\section{Minimum lamellar pitch of a symmetric diblock copolymer}

\subsection{Premises and conventions}

A melt of identical AB diblock chains is incompressible. Each chain has $N$ segments, half of them A and half B. All segments have the same volume $1/\rho_0$ and the same statistical length $a$, so that an unperturbed chain has the mean-square end-to-end distance $Na^2$ and the radius of gyration $R_g=a\sqrt{N/6}$. The mixing energy per segment is $k_BT\,\chi\phi_A\phi_B$, where $\phi_A$ and $\phi_B$ are local volume fractions. Composition fluctuations are treated in mean field. The pitch $D$ is the full lamellar period, one A layer plus one B layer, and the half-pitch is $D/2$.

The numbers refer to a symmetric model diblock that stands for polystyrene-\emph{block}-poly(methyl methacrylate), PS-\emph{b}-PMMA. Its parameters are an assumed $\chi=0.04$ and an assumed $a=0.7$ nm, both for the same segment. The resulting lengths are those of the model.

\subsection{Dimensional analysis}

The pitch and $a$ are lengths, while $\chi$ and $N$ are pure numbers. Hence $D=a\,P(\chi,N)$ with an undetermined function $P$ of two variables. For continuous Gaussian chains a second argument removes one variable. Merging $\lambda$ neighbouring segments into one changes the description but not the melt:
\begin{equation}
N\to N/\lambda,\qquad \chi\to\lambda\chi,\qquad a\to\sqrt{\lambda}\,a .
\label{eq:regroup}
\end{equation}
The combinations $\chi N$ and $a/\sqrt{\chi}$ are unchanged, and therefore
\begin{equation}
D=\frac{a}{\sqrt{\chi}}\,\Phi(y),\qquad y=\chi N .
\label{eq:scaling}
\end{equation}
If order sets in at a fixed number $y_c$, the pitch at onset is $\Phi(y_c)\,a/\sqrt{\chi}$. The exponent $-1/2$ thus follows without solving the model; the prefactor requires the threshold and the critical wavelength. Equation~\eqref{eq:regroup} also shows that $\chi$ and $a$ must belong to the same segment. If $\chi$ is referred to a segment $\lambda$ times larger than the one that defines $a$, the computed pitch at onset is too small by the factor $\sqrt{\lambda}$.

\subsection{Threshold and critical wavelength}

Let a weak composition wave of wavenumber $q$ have $\delta\phi_A=-\delta\phi_B=\psi$. The fields on A and B segments, in units of $k_BT$, are $U_A=-\chi\psi+\xi$ and $U_B=\chi\psi+\xi$, where $\xi$ enforces incompressibility. With the ideal-chain correlations $S_{AA}=S_{BB}$ and $S_{AB}$, linear response reads
\begin{equation}
\psi=-(S_{AA}U_A+S_{AB}U_B),\qquad -\psi=-(S_{AB}U_A+S_{AA}U_B).
\end{equation}
Subtraction gives the condition for a wave that sustains itself,
\begin{equation}
\chi\,(S_{AA}-S_{AB})=1 .
\label{eq:spin}
\end{equation}
Two segments separated by $n$ bonds contribute $e^{-nq^2a^2/6}$ to the correlations. Define $x=q^2R_g^2=Nq^2a^2/6$ and $E=e^{-x/2}$. Integration over the two blocks gives
\begin{equation}
S_{AA}=N\,\frac{x-2+2E}{x^2},\qquad S_{AB}=N\,\frac{(1-E)^2}{x^2},
\end{equation}
so that equation~\eqref{eq:spin} becomes
\begin{equation}
\chi N=G(x)=\frac{x^2}{h(x)},\qquad h(x)=x-3+4E-E^2 .
\label{eq:G}
\end{equation}

Since $h'=(1-E)^2$, the derivative $G'$ has the sign of $k(x)=2h-x(1-E)^2$. Here $k(0)=0$ and $k'=(1-E)(1-E-xE)$. The function $(1+x)e^{-x/2}$ starts at 1, rises until $x=1$ and then falls to zero, so $k'$ changes sign once, from negative to positive. Hence $k$ has one positive zero $x_*$, which is the minimum of $G$:
\begin{equation}
2h(x_*)=x_*\left(1-e^{-x_*/2}\right)^2,\qquad x_*=3.7852,\qquad y_c=G(x_*)=10.495 .
\label{eq:min}
\end{equation}
In Leibler's mean-field theory the symmetric melt passes continuously into lamellae at this point, with wavenumber $q_*=\sqrt{x_*}/R_g$. The wavelength is
\begin{equation}
D=\frac{2\pi}{\sqrt{x_*}}\,R_g=3.229\,R_g .
\label{eq:DRg}
\end{equation}
At fixed $\chi$ this critical wavelength grows as $\sqrt N$, and order requires $N\ge N_{\min}=y_c/\chi$. The smallest ordered value of equation~\eqref{eq:DRg} is therefore
\begin{equation}
D_{\min}=2\pi\sqrt{\frac{y_c}{6x_*}}\,\frac{a}{\sqrt\chi}=4.271\,\frac{a}{\sqrt\chi},\qquad
\frac{D_{\min}}{2}=2.136\,\frac{a}{\sqrt\chi} .
\label{eq:Dmin}
\end{equation}
The word minimum refers to this family: ordered symmetric melts at fixed $\chi$ whose pitch is the critical wavelength.

\subsection{Small and large wavenumber}

The threshold is a compromise between two limits of $G$. For small $x$ the terms of $h$ below third order cancel, and $h=x^3/12-x^4/32+\dots$. For large $x$ the exponentials vanish, and $h\to x-3$. Hence
\begin{equation}
G=\frac{12}{x}+\frac92+O(x)\quad(x\to0),\qquad
G=x+3+O(1/x)\quad(x\to\infty).
\label{eq:asym}
\end{equation}
On the long-wave side the required $\chi N$ grows as $12/x$ when $x$ decreases. On the short-wave side a wave must modulate the composition within one block, and the required $\chi$ tends to $q^2a^2/6$, independent of $N$. The leading terms cross at $x=\sqrt{12}=3.46$. With the first corrections included, the crossing moves to $x=4.29$. The minimum $x_*$ lies between these two values, so the critical wave belongs to neither limit.

The full threshold $G(x)$ lies above both of its limiting forms, $12/x+9/2$ and $x+3$, throughout the plotted range, which is drawn for continuous chains with equal blocks. It approaches the first towards small $x$ and the second towards large $x$. The gap is wide around the minimum: at $x_*$ the larger of the two forms gives $\chi N=7.67$, whereas the full result is $y_c=10.5$.

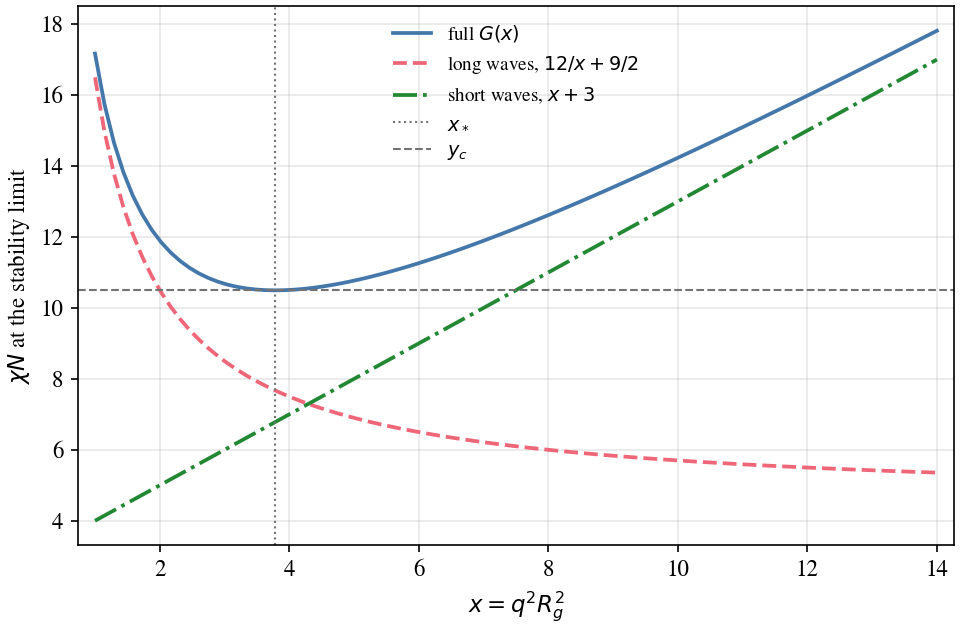

The short-wave limit also bounds every unstable wave. A wave grows if $\chi N>G(x)$. Its wavelength $\Lambda=2\pi a\sqrt{N/(6x)}$ then obeys
\begin{equation}
\Lambda^2>\frac{4\pi^2a^2}{6\chi}\,\frac{x}{h(x)}>\frac{4\pi^2a^2}{6\chi},
\end{equation}
because $x-h=(1-E)(3-E)>0$. No composition wave shorter than $2.57\,a/\sqrt\chi$ is unstable for any $N$. This bound lies below $D_{\min}$. It limits the linear instability, whereas equation~\eqref{eq:Dmin} gives the pitch at the onset of order.

\subsection{Small and large \texorpdfstring{$\chi$}{chi}: finite segments}

For $\chi\to0$ the threshold length $N_{\min}$ diverges and the continuous chain becomes exact within the bead model used here. The leading correction comes from the discreteness of the chain. Take an even number $N$ of beads with Gaussian bonds, local interactions at the beads, and $r=e^{-\epsilon}$, $\epsilon=q^2a^2/6=x/N$. The geometric sums over beads give
\begin{equation}
N(S_{AA}-S_{AB})=\frac N2\,\frac{1+r}{1-r}-\frac{r\,(1-r^{N/2})(3-r^{N/2})}{(1-r)^2} .
\label{eq:disc}
\end{equation}
Now $(1+r)/(1-r)=2/\epsilon+\epsilon/6+\dots$ and $r/(1-r)^2=1/\epsilon^2-1/12+\dots$, while $r^{N/2}=E$. Thus
\begin{equation}
S_{AA}-S_{AB}=N\left[\frac{h}{x^2}+\frac{2x-h}{12N^2}+O(N^{-4})\right].
\end{equation}
The self-consistency condition becomes $\chi N=G-G^2(2x-h)/(12N^2)$. Because $G'(x_*)=0$, the shift of the threshold is found at the old minimum:
\begin{equation}
\chi N=y_c\left(1-\frac{b}{N^2}\right),\qquad b=\frac{y_c\,(2x_*-h_*)}{12}=5.43,\qquad h_*=h(x_*) .
\end{equation}
The minimum itself moves. Using $G^2h=x^2G$, the derivative of $G^2(2x-h)/12$ at $x_*$ is $y_c(y_c-x_*)/6$, and so
\begin{equation}
x=x_*\left(1+\frac{e_1}{N^2}\right),\qquad e_1=\frac{y_c(y_c-x_*)}{6x_*G''(x_*)}=6.44 .
\end{equation}
With $D=2\pi a\sqrt{N/(6x)}$ and $N=y_c/\chi$ in the correction terms,
\begin{equation}
D_{\min}=4.271\,\frac{a}{\sqrt\chi}\left(1-\kappa\chi^2+\dots\right),\qquad
\kappa=\frac{b+e_1}{2y_c^2}=0.0539 .
\label{eq:kappa}
\end{equation}
Both shifts shorten the pitch. The correction is not invariant under equation~\eqref{eq:regroup}, since merging beads changes the discrete model.

The leading correction reaches one tenth at $\chi=1.36$, which marks the crossover to the regime of few beads. There the sum in equation~\eqref{eq:disc} has to be used directly. For $N=4$ it is $2+r-2r^2-r^3$, whose maximum lies at $r=(\sqrt7-2)/3$. This gives $\chi=1.89$ and $D=2.07\,a$, while the continuous-chain law at the same $\chi$ gives $3.10\,a$. For $N=2$ the sum is $1-r$, which increases up to $r=0$, that is, to infinite $q$. A dimer thus has no finite critical wavelength, and $N=4$ is the shortest symmetric chain in this model that has one.

\subsection{Large \texorpdfstring{$N$}{N}: strong segregation}

At fixed $\chi$ and large $N$ the blocks form stretched layers separated by narrow interfaces. An A layer of thickness $D/2$ consists of two opposing brushes of height $H=D/4$, each made of blocks of $M=N/2$ segments. All blocks reach the interface after the same number of segments, whatever their end position $z_0$. Their paths are therefore quarter periods of a harmonic motion, $z=z_0\cos(\pi n/2M)$, with stretching energy
\begin{equation}
\frac{3}{2a^2}\int_0^M\left(\frac{dz}{dn}\right)^2dn=\frac{3\pi^2z_0^2}{16Ma^2} .
\end{equation}
Uniform density requires the end distribution $z_0/(H\sqrt{H^2-z_0^2})$, for which $\langle z_0^2\rangle=2H^2/3$. Each block then costs $\pi^2H^2/(8Ma^2)$, and the two blocks together cost $\pi^2D^2/(32Na^2)$.

The interfacial area per chain is $2N/(\rho_0D)$. With the Helfand--Tagami tension $k_BT\rho_0a\sqrt{\chi/6}$, valid for long blocks, $\chi\ll1$, and interfaces thin compared with the layers but wide compared with $a$, the free energy per chain is
\begin{equation}
\frac{f}{k_BT}=\frac{\pi^2D^2}{32Na^2}+\frac{2Na}{D}\sqrt{\frac{\chi}{6}} .
\label{eq:ssl}
\end{equation}
Setting the derivative with respect to $D$ to zero gives
\begin{equation}
D_0=\left(\frac{32}{\pi^2\sqrt6}\right)^{1/3}a\,\chi^{1/6}N^{2/3}=1.098\,\frac{a}{\sqrt\chi}\,y^{2/3} .
\label{eq:D0}
\end{equation}
This has the form required by equation~\eqref{eq:scaling}.

A correction arises from the translational entropy of the junctions. They are confined to interfacial layers whose thickness is set by $a/\sqrt\chi$ and does not depend on $D$. The number density of junctions in these layers is proportional to $D$ at fixed $N$, which adds $\ln D$ to $f/k_BT$. The remaining terms of order $k_BT$ per chain are taken as independent of $D$; this is a premise of the correction. At $D_0$ the second derivative of equation~\eqref{eq:ssl} is $3\pi^2/(16Na^2)$, so that
\begin{equation}
\frac{D}{D_0}=1-\frac{16Na^2}{3\pi^2D_0^2}+\dots=1-0.448\,y^{-1/3}+\dots
\label{eq:junction}
\end{equation}
The correction falls to one tenth at $y=90.1$, which is taken as the lower edge of the strong-segregation regime.

The two pitch laws, $D\propto a\sqrt N$ from equation~\eqref{eq:DRg} and $D_0$ from equation~\eqref{eq:D0}, intersect at $y=3.00$. This is below $y_c$, where the melt is disordered. The crossover in the ordered melt therefore cannot be located by intersecting the leading laws; it is bracketed by $y_c$ and the edge just found. Extended down to $y_c$, equation~\eqref{eq:D0} gives $5.26\,a/\sqrt\chi$, which exceeds $D_{\min}$ by $23$ per cent. The uncorrected strong-segregation law thus overestimates the onset pitch.

\subsection{Small deviations from equal blocks}

Let the A fraction be $1/2+\delta$. With unequal blocks the linear response gives
\begin{equation}
2\chi=\frac{S_{AA}+2S_{AB}+S_{BB}}{S_{AA}S_{BB}-S_{AB}^2} .
\end{equation}
The numerator is the correlation of the whole chain, $2N(x-1+E^2)/x^2$, and does not depend on $\delta$. Exchange of A and B forbids a linear term in the denominator. Expansion to second order yields
\begin{equation}
\chi N=G(x)\left[1+c(x)\delta^2\right],\qquad
c(x)=2G\left[\frac{2(1-E)^2}{x-1+E^2}-E\right].
\end{equation}
At the minimum the threshold rises by the factor $1+7.62\,\delta^2$. Including the shift of $x_*$, the critical wavelength at fixed $\chi$ changes by the factor
\begin{equation}
1+\frac12\left[c(x_*)+\frac{y_c\,c'(x_*)}{x_*G''(x_*)}\right]\delta^2=1+3.06\,\delta^2 .
\end{equation}
For $\delta=0.02$ the two increases are $0.30$ and $0.12$ per cent. These expressions describe the stability limit of the disordered melt. For $\delta\ne0$ the symmetry that removes the cubic term of the free energy is lost, so this limit need not coincide with the onset of lamellae.

\subsection{Numbers for the model diblock}

For $\chi=0.04$ and $a=0.7$ nm, equations~\eqref{eq:min} and~\eqref{eq:Dmin} give
\begin{equation}
N_{\min}=262,\qquad D_{\min}=14.9\ \mathrm{nm},\qquad D_{\min}/2=7.47\ \mathrm{nm}.
\end{equation}
Here $N_{\min}$ is the real-valued threshold; a chain has an integer number of segments above it. The discreteness correction of equation~\eqref{eq:kappa} lowers the pitch by $86$ parts per million. The following values keep $a$ fixed and use assumed values of $\chi$ spaced by factors of four.

\begin{center}
\begin{tabular}{cccc}
\hline
$\chi$ & $N_{\min}$ & $D_{\min}$ (nm) & $D_{\min}/2$ (nm)\\
\hline
0.01 & 1049 & 29.9 & 14.9\\
0.04 & 262 & 14.9 & 7.47\\
0.16 & 65.6 & 7.47 & 3.74\\
\hline
\end{tabular}
\end{center}

Each fourfold increase of $\chi$ divides the threshold length by four and the pitch by two. For small changes,
\begin{equation}
\frac{\Delta D_{\min}}{D_{\min}}=\frac{\Delta a}{a}-\frac12\,\frac{\Delta\chi}{\chi} .
\end{equation}
An assumed uncertainty of $\pm0.005$ in $\chi$ places the minimum pitch between $14.1$ and $16.0$ nm. Conversely, a target half-pitch $p$ requires
\begin{equation}
\chi\ge\left(\frac{2.136\,a}{p}\right)^2 .
\end{equation}
For $p=5$ nm and the same $a$ this is $\chi\ge0.0894$, or $2.23$ times the value of the model diblock.

The strong-segregation edge $y=90.1$ corresponds to $N=2252$. There equation~\eqref{eq:D0} gives $77.2$ nm, and the junction correction reduces this to $69.5$ nm. At fixed $\chi$, the weak and intermediate regimes of the model thus cover chain lengths from $N_{\min}$ to $8.58\,N_{\min}$.